## Substrate attenuation of a coplanar line

In the quasi-TEM limit, and under the premises stated below, the attenuation that conduction in a thick, weakly conducting substrate causes in an ideal coplanar line does not depend on the strip width, the gap width or the frequency. We derive this twice, from the line constants obtained by conformal mapping and from a projection of Maxwell's equations.

### Premises and result

The line runs along $z$, and $y$ is normal to the substrate surface. Fields vary as $e^{j\omega t-\gamma z}$ with $\gamma=\alpha+j\beta$, and phasors denote peak values. The amplitude falls as $e^{-\alpha z}$ and the power as $e^{-2\alpha z}$, with $\alpha$ in nepers per metre. We write $k_0=\omega\sqrt{\mu_0\varepsilon_0}$ and $\eta_0=\sqrt{\mu_0/\varepsilon_0}$. The premises are as follows.

1. The conductors are perfect, have zero thickness and lie in the plane $y=0$. Vacuum fills $y>0$ and the substrate fills $y<0$.
2. The substrate is homogeneous, isotropic and nonmagnetic, with real, frequency-independent relative permittivity $\varepsilon_r$ and conductivity $\sigma$. The law $\mathbf J=\sigma\mathbf E$ holds up to the surface and the metal, with no oxide, depletion layer or conducting sheet in between. The complex permittivity is therefore $\tilde\varepsilon=\varepsilon_0$ above the plane and $\tilde\varepsilon=\varepsilon_0\varepsilon_r-j\sigma/\omega$ below it.
3. The mode is quasi-TEM. If $b$ is the half-width of the region that contains the strip and gaps, then $\omega\sqrt{\mu_0|\tilde\varepsilon|}\,b\ll1$, and we work to leading order in this parameter, so that the transverse fields obey static equations. The mode is taken as bound to the line, with no power radiated sideways.
4. Conduction is weak, in the sense that

$$\delta\equiv\frac{\sigma}{\omega\varepsilon_0(\varepsilon_r+1)}\ll1 .$$

To leading order in $\delta$ the attenuation is then

$$\alpha_0=\frac{\eta_0\,\sigma}{4\sqrt{\varepsilon_e}},\qquad \varepsilon_e=\frac{\varepsilon_r+1}{2}. \tag{1}$$

### First derivation: conformal mapping and line constants

Let the strip occupy $|x|<a$ at potential $V$, and let two ground planes occupy $|x|>b$. Put $k=a/b$ and $k'=\sqrt{1-k^2}$, and let $K$ and $K'$ be the complete elliptic integrals of the first kind with moduli $k$ and $k'$.

**The map.** With $\zeta=x+jy$, consider the Schwarz–Christoffel transformation of the upper half-plane,

$$w(\zeta)=\int_0^{\zeta/a}\frac{dt}{\sqrt{(1-t^2)(1-k^2t^2)}},$$

where the root is positive at $t=0$. As $x$ runs from $0$ to $a$, the integrand is real and $w$ runs from $0$ to $K$. Across the gap the integrand is imaginary, and $w$ rises from $K$ to $K+jK'$, because

$$\int_1^{1/k}\frac{dt}{\sqrt{(t^2-1)(1-k^2t^2)}}=K' .$$

Along the ground plane the integrand is real and negative, and $w$ reaches $jK'$ at infinity. The negative $x$ axis gives the mirror image of this path. The half-plane thus becomes the rectangle $|\operatorname{Re}w|<K$, $0<\operatorname{Im}w<K'$, with the strip as its bottom, the grounds as its top and the gaps as its sides.

In the rectangle the function

$$\phi=V\left(1-\frac{\operatorname{Im}w}{K'}\right)$$

is harmonic, takes the conductor potentials, and has zero normal derivative on the sides. We use the reflected map for the lower half-plane. The two potentials agree in the gaps, and neither sends flux through them. Both interface conditions, continuity of $\phi$ and of $\tilde\varepsilon\,\partial_y\phi$, are therefore met.

**Shunt admittance.** A conformal map preserves the flux of $\nabla\phi$. In the rectangle a uniform field $V/K'$ ends on a plate that runs from $-K$ to $K$, so the flux leaving each face of the strip is $gV$, with

$$g=2\,\frac{K}{K'} .$$

The upper face supplies a displacement current $j\omega\varepsilon_0gV$ per unit length. The lower face supplies displacement and conduction currents totalling $(j\omega\varepsilon_0\varepsilon_r+\sigma)gV$. Writing their sum as $(G+j\omega C)V$ gives

$$C=\varepsilon_0(\varepsilon_r+1)\,g,\qquad G=\sigma g . \tag{2}$$

**Series inductance.** By premise 3 the magnetic field is the static field of the currents in the metal, and by premise 2 the permeability is $\mu_0$ on both sides. The vector potential $A_z$ is then harmonic off the metal. It is constant on each conductor, since the normal component of $\mathbf B$ vanishes there. Hence $A_z=\Phi\,\phi/V$, where $\Phi$ is the magnetic flux per unit length between strip and ground. The sheet current on either face has magnitude $|\nabla A_z|/\mu_0$, so each face carries $g\Phi/\mu_0$. The strip current is $I=2\Phi g/\mu_0$, and

$$L=\frac{\Phi}{I}=\frac12\,\frac{\mu_0}{g}. \tag{3}$$

**Propagation constant.** The telegrapher's equations, $dV/dz=-j\omega LI$ and $dI/dz=-(G+j\omega C)V$, give $\gamma^2=j\omega L(G+j\omega C)$. The factor $g$ cancels between (2) and (3):

$$\gamma^2=-k_0^2\varepsilon_e+\frac{j\omega\mu_0\sigma}{2}=-k_0^2\varepsilon_e\,(1-j\delta). \tag{4}$$

The root that describes a wave travelling and decaying toward positive $z$ is $\gamma=jk_0\sqrt{\varepsilon_e}\sqrt{1-j\delta}$. Its real part is

$$\alpha=\frac{k_0\sqrt{\varepsilon_e}\,\delta}{2}\left[\frac{2}{1+\sqrt{1+\delta^2}}\right]^{1/2}. \tag{5}$$

Since $\delta=\sigma/(2\omega\varepsilon_0\varepsilon_e)$ and $k_0/(\omega\varepsilon_0)=\eta_0$, the prefactor equals $\alpha_0$. The inequalities $\sqrt{1+\delta^2}\le1+\delta^2/2$ and $(1+\delta^2/4)^{-1/2}\ge1-\delta^2/8$ then bound the solution of (4):

$$1-\frac{\delta^2}{8}\le\frac{\alpha}{\alpha_0}\le1 . \tag{6}$$

For $\delta\ll1$ this establishes (1).

The characteristic impedance of the line without loss is

$$Z_0=\sqrt{\frac LC}=\frac{\eta_0}{2\sqrt{\varepsilon_e}\,g},$$

so (1) can also be written $\alpha_0=GZ_0/2$. Narrowing the gaps raises $G$ and lowers $Z_0$ by the same factor.

### Second derivation: mirror symmetry and projection of Maxwell's equations

This route uses no line constants and leaves the conductor pattern in the plane $y=0$ unspecified. Here $\nabla$ is the transverse gradient, and area integrals cover the whole cross-section.

**The transverse field.** By premise 3, $\mathbf E_t=-\nabla\psi$ with $\nabla\cdot(\tilde\varepsilon\nabla\psi)=0$, and $\psi$ is constant on each conductor. Let $\phi$ be the potential that the same conductors, at the same potentials, would produce in vacuum. We require that

$$N=\int|\nabla\phi|^2\,dA$$

be finite and nonzero. The vacuum problem is unchanged by the reflection $y\to-y$ and has a unique solution, so $\phi$ is even in $y$. It is also smooth in the gaps, so $\partial_y\phi=0$ there. Consequently $\tilde\varepsilon\,\partial_y\phi$ is continuous across the gaps whatever the permittivities of the two half-spaces, and $\phi$ solves the problem with the substrate present.

To see that this solution is unique, let $u$ be the difference of two solutions, which vanishes on the metal. Multiplying $\nabla\cdot(\tilde\varepsilon\nabla u)=0$ by $u^*$ and integrating by parts gives $\int\tilde\varepsilon|\nabla u|^2dA=0$. The real part of $\tilde\varepsilon$ is positive, so $u=0$. Thus $\mathbf E_t=-\nabla\phi$, and evenness gives

$$\int_{y<0}|\nabla\phi|^2\,dA=\int_{y>0}|\nabla\phi|^2\,dA=\frac N2 . \tag{7}$$

**The transverse wave equation.** The transverse parts of Faraday's and Ampère's laws are

$$j\omega\mu_0\mathbf H_t=\hat{\mathbf z}\times(\gamma\mathbf E_t+\nabla E_z), \tag{8}$$

$$j\omega\tilde\varepsilon\,\mathbf E_t=-\hat{\mathbf z}\times(\gamma\mathbf H_t+\nabla H_z).$$

Eliminating $\mathbf H_t$, with $\hat{\mathbf z}\times(\hat{\mathbf z}\times\mathbf F)=-\mathbf F$ for a transverse vector $\mathbf F$, yields

$$\gamma^2\mathbf E_t+\gamma\nabla E_z-j\omega\mu_0\,\hat{\mathbf z}\times\nabla H_z=-\omega^2\mu_0\tilde\varepsilon\,\mathbf E_t . \tag{9}$$

**The projection.** We take the scalar product of (9) with $\nabla\phi^*$ and integrate over the cross-section. Boundary terms at infinity vanish for a bound mode. The gaps contribute none, because $E_z$, $H_z$ and $\nabla\phi$ are continuous across them. What remains of the boundary is the two faces of each conductor.

For the term in $E_z$, Green's identity gives

$$\int\nabla\phi^*\cdot\nabla E_z\,dA=\oint E_z\,\partial_n\phi^*\,ds-\int E_z\nabla^2\phi^*\,dA=0, \tag{10}$$

since $E_z=0$ on a perfect conductor and $\phi$ is harmonic elsewhere. For the term in $H_z$, we use the fact that $\hat{\mathbf z}\times\nabla\phi^*$ has no divergence:

$$\int\nabla\phi^*\cdot(\hat{\mathbf z}\times\nabla H_z)\,dA=-\oint H_z\,\mathbf n\cdot(\hat{\mathbf z}\times\nabla\phi^*)\,ds=0 .$$

The last integrand is proportional to the derivative of $\phi^*$ along the metal, which is zero. Both longitudinal fields have dropped out. Inserting $\mathbf E_t=-\nabla\phi$ in the remaining terms, we obtain

$$\gamma^2=-\omega^2\mu_0\,\frac{\int\tilde\varepsilon\,|\nabla\phi|^2\,dA}{N}. \tag{11}$$

By (7) the quotient is the arithmetic mean of the two complex permittivities, $\varepsilon_0\varepsilon_e-j\sigma/(2\omega)$. The real and imaginary parts of (11) are therefore

$$\beta^2-\alpha^2=k_0^2\varepsilon_e,\qquad 2\alpha\beta=\frac{\omega\mu_0\sigma}{2}. \tag{12}$$

Their ratio is $2\alpha\beta/(\beta^2-\alpha^2)=\delta$, which implies $\alpha/\beta\le\delta/2$. Under premise 4, then, $\beta=k_0\sqrt{\varepsilon_e}$ up to a relative correction of order $\delta^2$, and

$$\alpha=\frac{\omega\mu_0\sigma}{4\beta}\simeq\frac{\eta_0\sigma}{4\sqrt{\varepsilon_e}},$$

which is (1).

**Power balance.** The second relation in (12) expresses conservation of energy. From (8) and (10), the transmitted power is

$$P=\frac12\operatorname{Re}\int(\mathbf E_t\times\mathbf H_t^*)\cdot\hat{\mathbf z}\,dA=\frac{\beta N}{2\omega\mu_0}.$$

By (7), the Joule loss per unit length is $P_d=\tfrac12\sigma(N/2)$. The balance $2\alpha P=P_d$ returns $\alpha=\omega\mu_0\sigma/(4\beta)$. The conductor pattern enters $P$ and $P_d$ through the same integral $N$, which cancels. At fixed conductor potentials neither power depends on frequency once $\beta$ is proportional to $\omega$.

### What each route assumes

Both routes rest on premises 1 to 4, but they use them at different steps.

| | Conformal mapping | Projection |
|---|---|---|
| Conductor pattern | One strip, equal gaps, semi-infinite grounds | Any coplanar pattern with finite $N$ |
| Description of the wave | Voltage and current obeying the telegrapher's equations | A bound solution of Maxwell's equations |
| Zero thickness, homogeneous half-spaces | Both halves map to the same rectangle | The potential is even in $y$, giving (7) |
| Perfect conductors | No series resistance, and $A_z$ constant on the metal | The boundary integrals on the metal vanish |
| Quasi-TEM premise | Static problems for both $\phi$ and $A_z$ | Static form of $\mathbf E_t$ |
| Weak conduction | Expansion of (5) | $\alpha^2$ dropped beside $\beta^2$ in (12) |

The first route needs a pattern whose map is known, and in return it supplies $L$, $C$, $G$ and $Z_0$ separately. The second never evaluates $N$ and so gives no impedance. It does show that (1) holds for unequal gaps, grounds of finite width, a pair of coplanar strips, and each quasi-TEM mode of a set of coupled strips.

In both routes the geometry cancels before premise 4 is used, so independence of the widths follows from premises 1 to 3. Independence of frequency requires premise 4 as well. Writing $\delta=f_c/f$ with $f=\omega/2\pi$, premises 3 and 4 define the range

$$f_c=\frac{\sigma}{2\pi\varepsilon_0(\varepsilon_r+1)}\ll f\ll\frac{c}{2\pi b\sqrt{\varepsilon_r}}, \tag{13}$$

where $c$ is the speed of light in vacuum.

### Example: a model of heated high-resistivity silicon

Consider a line at 30 GHz on a substrate at 150 °C, or $T$ = 423 K. We take the compiled values for silicon at $T_0$ = 300 K, namely $\varepsilon_r$ = 11.7 (Ioffe Institute) and the band gap $E_g$ = 1.12 eV (Wing 2021), and assume that both keep these values at $T$.

The other parameters are assumed, so the results below belong to the model. It has fully ionised donors of density $N_D$ = 10¹² cm⁻³. The geometric mean of the effective densities of states is $N_0(T/T_0)^{3/2}$, with $N_0$ = 2 × 10¹⁹ cm⁻³. The electron and hole mobilities $\mu_n$ and $\mu_p$ are 1400 and 450 cm²/(V s) at $T_0$, and both scale as $T^{-5/2}$.

For nondegenerate carriers in equilibrium, the mass-action law $np=n_i^2$ and neutrality $n-p=N_D$ give

$$n_i=N_0\left(\frac{T}{T_0}\right)^{3/2}e^{-E_g/2k_BT},\qquad n=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_i^2},$$

and the conductivity is $\sigma=q(n\mu_n+p\mu_p)$, with $q$ the elementary charge. At $T$ the intrinsic density is 7.17 × 10¹² cm⁻³, which exceeds $N_D$, and $\sigma$ = 0.0934 S/m.

With $\varepsilon_e$ = 6.35 and $\eta_0$ = 377 Ω, equation (1) gives $\alpha_0$ = 3.49 Np/m. One neper is 8.686 dB, so this is 0.303 dB/cm. The line constants of three different cross-sections lead to the same value:

| Strip $2a$ (µm) | Gap $b-a$ (µm) | $g$ | $Z_0$ (Ω) | $G$ (S/m) | $GZ_0/2$ (Np/m) |
|---|---|---|---|---|---|
| 10 | 40 | 0.877 | 85.2 | 0.0819 | 3.49 |
| 50 | 30 | 1.48 | 50.4 | 0.138 | 3.49 |
| 100 | 10 | 2.41 | 31.0 | 0.225 | 3.49 |

The lower frequency scale in (13) is $f_c$ = 132 MHz, and the upper one is 232 GHz for the widest of the three lines. The operating frequency lies between them. There $\delta$ = 0.00440, and by (6) the attenuation that follows from (4) differs from $\alpha_0$ by a fraction of at most 2.4 × 10⁻⁶.

At $T_0$ the same model has $\sigma$ = 0.0224 S/m and an attenuation of 0.0728 dB/cm. Heating to 150 °C thus multiplies the loss by 4.16, because the growth in carrier density outweighs the fall in mobility. Within the premises, no choice of strip or gap width changes either the loss per unit length or this factor.

The plot below shows the attenuation (5) against frequency for the model substrate at $T$ = 423 K and at $T_0$ = 300 K, together with the weak-conduction value $\alpha_0$ of (1) at each temperature. Well above $f_c$, which is 132 MHz at $T$ and 31.7 MHz at $T_0$, the curves level off at 3.49 and 0.838 Np/m respectively. Near and below $f_c$ premise 4 fails, and the attenuation falls short of $\alpha_0$ and depends on frequency, although it remains independent of the widths.

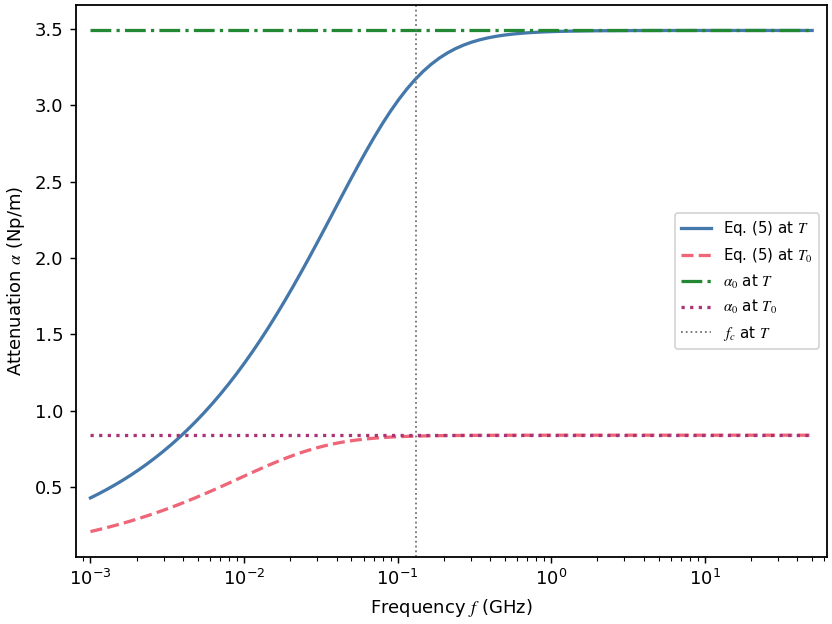

